The largest junction radius of a narrow doped stripe

Model and conventions

A semiconductor fills the half-space z ≥ 0. The coordinate z is the depth, y runs along a doped stripe on the surface, and x runs across it. The distance from the centre line of the stripe is r = √(x² + z²). The letter e is the base of the natural logarithm. The results rest on four premises.

(P1) The stripe is infinitely long and uniform along y. At time t = 0 it holds M acceptor atoms per unit length, all at the surface, and none are added later. Its width is taken as zero until Problem 7.

(P2) The acceptor concentration C obeys Fick's law: the flux is −D∇C. The diffusivity D is positive, isotropic and independent of position and concentration, but it may change with time. There is no drift, trapping or reaction.

(P3) The surface is fixed and reflecting: no atoms cross it, so ∂C/∂z = 0 at z = 0.

(P4) The donor concentration C_B is uniform and constant. The junction is the metallurgical junction, where C = C_B. A region with C > C_B is called p-type, and one with C < C_B n-type.

At each stop marked "Predict", write down an answer before reading on.

Problem 1. Spreading along one axis

Remove D from the diffusion equation by a change of the time variable. Then find how a unit amount of dopant, placed at x = 0, spreads along an unbounded axis.

Solution. Nothing depends on y, so Fick's law and the conservation of atoms give

∂C/∂t = D(t)(∂²C/∂x² + ∂²C/∂z²).

Predict: if a constant D is doubled, what change of the annealing time leaves the profile as it was?

For a constant D the time must be halved, because D multiplies the whole rate of change. To treat any D(t), define the thermal budget

θ = ∫ D(t′) dt′, taken from 0 to t.

It has the dimension of an area and equals Dt when D is constant. Since dθ/dt = D, division by D gives

∂C/∂θ = ∂²C/∂x² + ∂²C/∂z².   (1)

For one axis, try the Gaussian

g(x, θ) = exp(−x²/(4θ))/√(4πθ).   (2)

Its first derivative in x is −xg/(2θ). Differentiating once more in x, and separately once in θ, gives the same expression:

∂²g/∂x² = [x²/(4θ²) − 1/(2θ)] g = ∂g/∂θ.   (3)

Thus g solves the one-dimensional equation. Its integral over all x is 1, and its mean square width, the integral of x²g, is 2θ. As θ → 0 the whole unit amount therefore gathers at x = 0, as required.

Problem 2. A line dose on a reflecting surface

Build the concentration C(x, z, θ) from the Gaussian (2), and fix its amplitude from the dose M.

Solution. Try the product C = A g(x, θ) g(z, θ) with a constant A. By the product rule, ∂C/∂θ has two terms. By (3), one equals ∂²C/∂x² and the other ∂²C/∂z², so (1) holds. The derivative ∂C/∂z = −zC/(2θ) vanishes at z = 0, so (P3) holds too. As θ → 0 the product gathers on the line x = z = 0.

Predict: is A equal to M/2, M or 2M?

The factor g(x, θ) integrates to 1 over all x. The factor g(z, θ) is even and is integrated over z ≥ 0, which gives 1/2. The solid holds A/2 atoms per unit length, so A = 2M and

C(r, θ) = [M/(2πθ)] exp(−r²/(4θ)).   (4)

This is twice the concentration that the same dose would give in an unbounded solid, where A would equal M. The coordinates enter through r alone, so the contours of constant concentration are semicircles about the stripe. The highest concentration lies on the centre line, at r = 0, and falls as 1/θ.

Problem 3. The junction radius

Find the junction radius r_j as a function of θ, and the range of budgets for which a junction exists.

Solution. At a fixed budget, C falls steadily with r from the central value M/(2πθ) towards zero. There is one junction if this central value exceeds C_B, and none if it lies below C_B. The two are equal at the budget

θ₀ = M/(2πC_B).   (5)

With this abbreviation, (4) reads C/C_B = (θ₀/θ) exp(−r²/(4θ)). Set the left side equal to 1 and take the logarithm:

r_j² = 4θ ln(θ₀/θ), for 0 < θ < θ₀.   (6)

The junction is a semicircle in cross-section, with p-type material inside and n-type material outside.

Predict: what does r_j do at the two ends of this range?

As θ → 0 the logarithm diverges, but θ ln(θ₀/θ) tends to zero, so the junction starts from zero radius. As θ → θ₀ the logarithm tends to zero, and the radius vanishes again. Between these ends r_j is positive, so it must pass through a maximum. For θ > θ₀ the whole solid is n-type.

Problem 4. The largest radius

Find the largest junction radius r_max and the budget θₘ at which it is reached.

Solution. Begin with dimensions, for a constant D. The dose M is an inverse length, C_B an inverse volume, and D an area per time.

Predict: can a length formed from M, C_B and D contain D?

It cannot, because neither M nor C_B can cancel the time in D. The ratio M/C_B is an area, and its square root is a length. To find how this length enters, differentiate (6):

d(r_j²)/dθ = 4[ln(θ₀/θ) − 1].

The derivative is positive for θ < θ₀/e and negative for θ > θ₀/e. The second derivative, −4/θ, is negative throughout. The junction therefore grows, passes through a single maximum and shrinks. The maximum lies at

θₘ = θ₀/e = M/(2πeC_B).   (7)

There the logarithm in (6) equals 1, so r_max² = 4θₘ, or

r_max = √(2M/(πeC_B)).   (8)

The diffusivity is absent from (8). Any history D(t) that accumulates the budget θₘ carries the junction to this same radius. For a constant D the maximum comes at the time tₘ = θₘ/D, and the junction disappears at t₀ = e tₘ.

Two more consequences follow. At the maximum, the central concentration is C_B θ₀/θₘ = eC_B. And since r_max grows as the square root of M/C_B, doubling it takes four times the dose or a quarter of the background doping.

Problem 5. The same result seen from a fixed point

Follow the concentration at a fixed distance r > 0. Find its highest value, and use that value to derive (8) a second time.

Solution. From (4), ln C is a constant plus −ln θ − r²/(4θ). Hence

∂C/∂θ = C (r² − 4θ)/(4θ²).   (9)

The concentration rises from zero while θ < r²/4, and afterwards falls back towards zero. Inserting θ = r²/4 in (4) gives its peak,

C_peak(r) = 2M/(πer²).   (10)

Predict: which points of the solid become p-type at some stage of an unlimited anneal?

They are the points with C_peak > C_B. By (10) this means r² < 2M/(πeC_B), which is r < r_max with the radius (8). Each such point changes type twice, once as the junction passes outwards and once as it returns. Points with r > r_max remain n-type.

The two routes are linked by the motion of the junction. Along it C stays equal to C_B, so ∂C/∂θ + (∂C/∂r)(dr_j/dθ) = 0. With (9) and ∂C/∂r = −rC/(2θ), this gives

dr_j/dθ = (r_j² − 4θ)/(2θr_j).

The junction advances while it lies outside the semicircle r = 2√θ, where the concentration is rising. It retreats once it lies inside that semicircle, where the concentration is falling.

Problem 6. Where the atoms go

Find the direction of the dopant flux and the fraction f of the dose that lies inside the junction. Evaluate f and the cross-section of the p-type region at the maximum.

Solution. The radial flux is −D ∂C/∂r.

Predict: when the junction retreats, do the acceptors flow back towards the stripe?

They do not. The flux equals DrC/(2θ), which points outwards for every r > 0 and every θ > 0. The junction retreats because this outward flow dilutes the region that it encloses.

A half ring of radius r and thickness dr has the area πr dr. Integrating πrC/M from 0 to r_j, with (4), gives

f = 1 − exp(−r_j²/(4θ)) = 1 − θ/θ₀,   (11)

where the last step uses (6). The enclosed fraction falls linearly with the budget, even while the junction grows. At the maximum it is 1 − 1/e, or 63.2 percent.

The p-type cross-section at that moment is πr_max²/2 = M/(eC_B). No arrangement of the dose could make an area larger than M/C_B p-type, since each unit of such area needs more than C_B atoms per unit length. Diffusion from a line reaches the fraction 1/e of this bound.

Problem 7. How narrow is narrow?

Spread the dose uniformly over a width w, with Q atoms per unit area, so that M = Qw. Find the greatest junction depth z_max and the greatest lateral reach x_max, measured from the centre line, to order w².

Solution. Equation (1) is linear, so the stripe is a sum of line doses at positions ξ between −w/2 and w/2. Its concentration C_w is found by replacing g(x, θ) in Problem 2 with the average of g(x − ξ, θ) over the stripe:

C_w = (M/w) g(z, θ) [erf((x + w/2)/(2√θ)) − erf((x − w/2)/(2√θ))].   (12)

Here erf is the error function. The bracket falls with |x| and g falls with z. The junction is therefore deepest at x = 0 and widest at z = 0.

Predict: at fixed M, does a finite width raise or lower the greatest depth? What does it do to the lateral reach?

Expand g(x − ξ, θ) in powers of ξ. Odd powers average to zero, and ξ² averages to w²/12, so the average is g + (w²/24) ∂²g/∂x² up to terms of order w⁴. With (3), and with C from (4),

C_w = C {1 + (w²/24)[x²/(4θ²) − 1/(2θ)]},

to the same order. Set C_w = C_B, take the logarithm and multiply by 4θ. Below the centre line, at x = 0, the junction depth z_j obeys

z_j² = 4θ ln(θ₀/θ) − w²/12.

At the surface, z = 0, the junction position x_j obeys

x_j² = 4θ ln(θ₀/θ) + (w²/12)[x_j²/(2θ) − 1].

The leading term is stationary at θₘ, so a shift of the best budget by an amount of order w² changes the maximum at order w⁴. We may therefore evaluate the corrections at θ = θₘ and x_j² = 4θₘ, where the last bracket equals 1. To order w²,

z_max² = r_max² − w²/12,  x_max² = r_max² + w²/12.   (13)

The depth is lowered and the lateral reach is raised, each by the fraction w²/(24r_max²) of r_max. A stripe is narrow, for the purpose of (8), when this fraction is small compared with 1.

Problem 8. A gallium stripe in n-type germanium

A stripe of width 200 nm carries 10¹³ gallium atoms per cm² on germanium with a donor concentration of 10¹⁶ cm⁻³. Treat this as a model system that obeys (P1) to (P4), with each gallium atom counted as one acceptor. Take an assumed constant diffusivity of 10⁻¹³ cm²/s.

(a) Find the largest junction radius in the line model, and follow the junction in time.
(b) Repeat for a second assumed diffusivity of 4 × 10⁻¹³ cm²/s.
(c) Check the effect of the stripe's width.

Solution. (a) The line dose is M = Qw = 2.00 × 10⁸ cm⁻¹. Equations (7) and (8) give

θₘ = 1.17 × 10⁻⁹ cm²,  r_max = 684 nm.

At the maximum the central gallium concentration is eC_B = 2.72 × 10¹⁶ cm⁻³. With the first assumed diffusivity, the model reaches the maximum at tₘ = 1.17 × 10⁴ s and loses its junction at t₀ = 3.18 × 10⁴ s. Equations (4), (6) and (11) give the following history, in which C(0) is the central concentration.

t = 1000 s:  C(0)/C_B = 31.8,  r_j = 372 nm,  f = 0.969
t = 4000 s:  C(0)/C_B = 7.96,  r_j = 576 nm,  f = 0.874
t = 1.17 × 10⁴ s:  C(0)/C_B = 2.72,  r_j = 684 nm,  f = 0.632
t = 2.00 × 10⁴ s:  C(0)/C_B = 1.59,  r_j = 610 nm,  f = 0.372
t = 3.00 × 10⁴ s:  C(0)/C_B = 1.06,  r_j = 267 nm,  f = 0.0575

(b) Predict: which of r_max, θₘ, tₘ and t₀ change with the diffusivity?

The two times change, in inverse proportion to D. They become tₘ = 2930 s and t₀ = 7960 s. The budget θₘ and the radius r_max keep their values, because (7) and (8) contain M and C_B and no diffusivity.

The annealing time t runs along a logarithmic axis in the plot of the junction radius (6), drawn for both assumed diffusivities at fixed M = 2.00 × 10⁸ cm⁻¹ and C_B = 10¹⁶ cm⁻³. Raising D from 10⁻¹³ cm²/s in (a) to 4 × 10⁻¹³ cm²/s in (b) shifts the curve to earlier times without changing its shape. Both curves reach the same height, r_max = 684 nm, and then fall to zero, each at its own t₀.

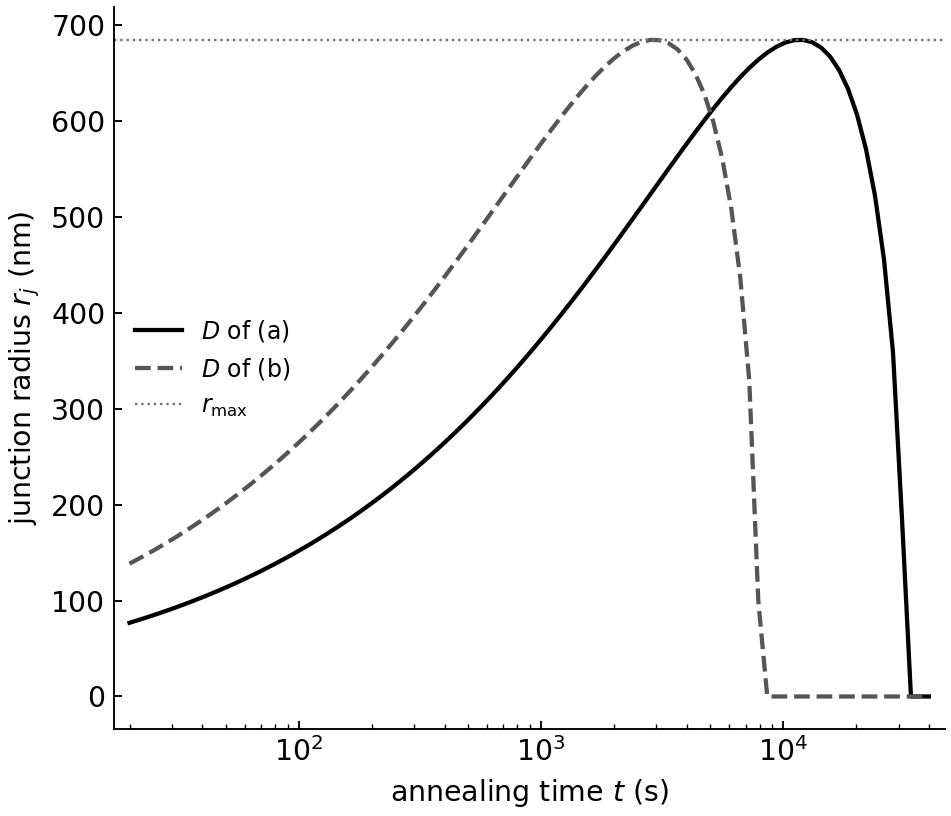

(c) The fraction w²/(24r_max²) is 0.356 percent. Equation (13) gives z_max = 682.0 nm and x_max = 686.8 nm, on either side of r_max = 684.4 nm. Solving C_w = C_B numerically with the full expression (12), and maximising over the budget, gives 682.0 nm and 686.9 nm. For this stripe the line model gives both extents to better than 1 percent.

Problem 9. Reaching a chosen depth

Use the line model for the gallium stripe of Problem 8, with the first assumed diffusivity. During what interval is the point at a depth of 500 nm below the centre line p-type? Can the junction reach a depth of 900 nm?

Solution. The first depth is smaller than r_max, so by Problem 5 the junction crosses it twice. Put q = θ/θ₀ = t/t₀. Equation (6) becomes

q ln(1/q) = r²/(4θ₀) = 0.196.

The left side rises from 0 to 1/e as q goes from 0 to 1/e, and returns to 0 at q = 1. There is one root on each branch: q = 0.0763 and q = 0.777. In the model, the point is p-type from t = 2430 s to t = 2.47 × 10⁴ s.

Predict: will a longer anneal or a larger diffusivity carry the junction to the second depth?

Neither will, because that depth exceeds r_max. By (10), the gallium concentration there peaks at 5.78 × 10¹⁵ cm⁻³, which is below C_B. To reach a radius r at the same background doping, (8) requires a line dose of at least

M_min = πeC_B r²/2.

For r = 900 nm this is 3.46 × 10⁸ cm⁻¹, or 1.73 × 10¹³ gallium atoms per cm² at the same stripe width. With that dose the junction touches the chosen depth at the budget θ = r²/4, which the model reaches after 20250 s, and then retreats. With the original dose it turns back at 684 nm, whatever the diffusivity.